# Prediction: ten times the pressure

A bare surface site captures a trimethylindium molecule, which either escapes or loses a ligand and becomes product. The curves come from a rate model with round, illustrative energies, at 473 K and 0.10 Torr. Here $\alpha$ is the fraction of any added binding energy $D$ by which the transition state sinks too. Follow the yellow curve down its left arm, through the bottom and up the right.

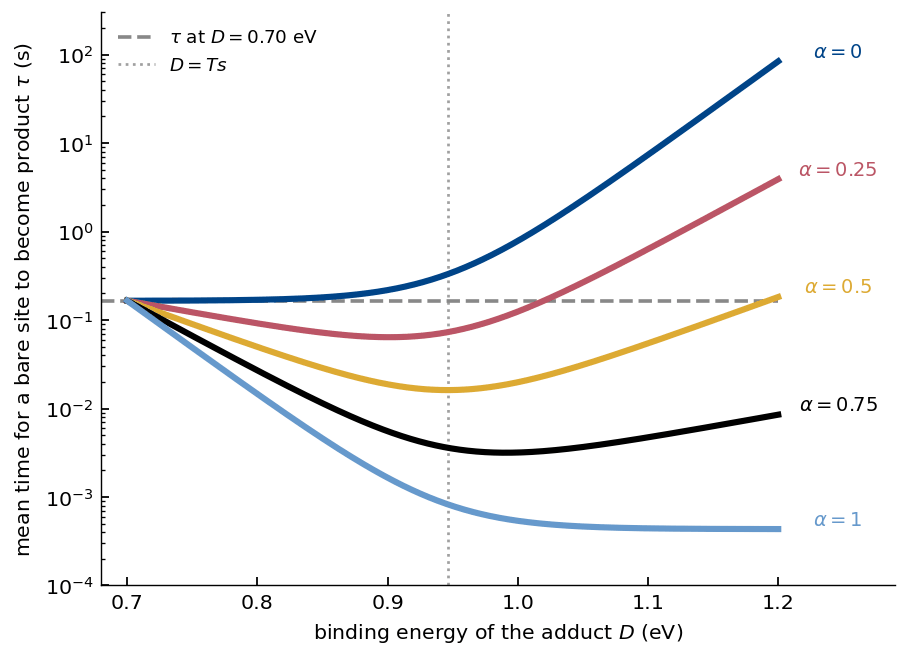

On the left arm, the site is mostly bare and needs many captures before one succeeds. On the right arm, it mostly holds an adduct waiting to react.

**Prediction for 1.0 Torr, with temperature and energies unchanged:** captures come ten times as often, so the left arm drops by one decade. The right arm stays put, because gas pressure does not hurry an adduct that is already bound.

The yellow arms have equal and opposite slopes, about one decade per 0.19 eV. Lowering only the left one therefore moves the bottom half a decade down and about 0.09 eV to the left. Mark that new point on the figure.

The grey dashed line also falls by nearly a decade. Compare it with the yellow curve's right end: what is now almost a tie would become a tenfold disadvantage for the strongly bound adduct, though its own time has hardly changed.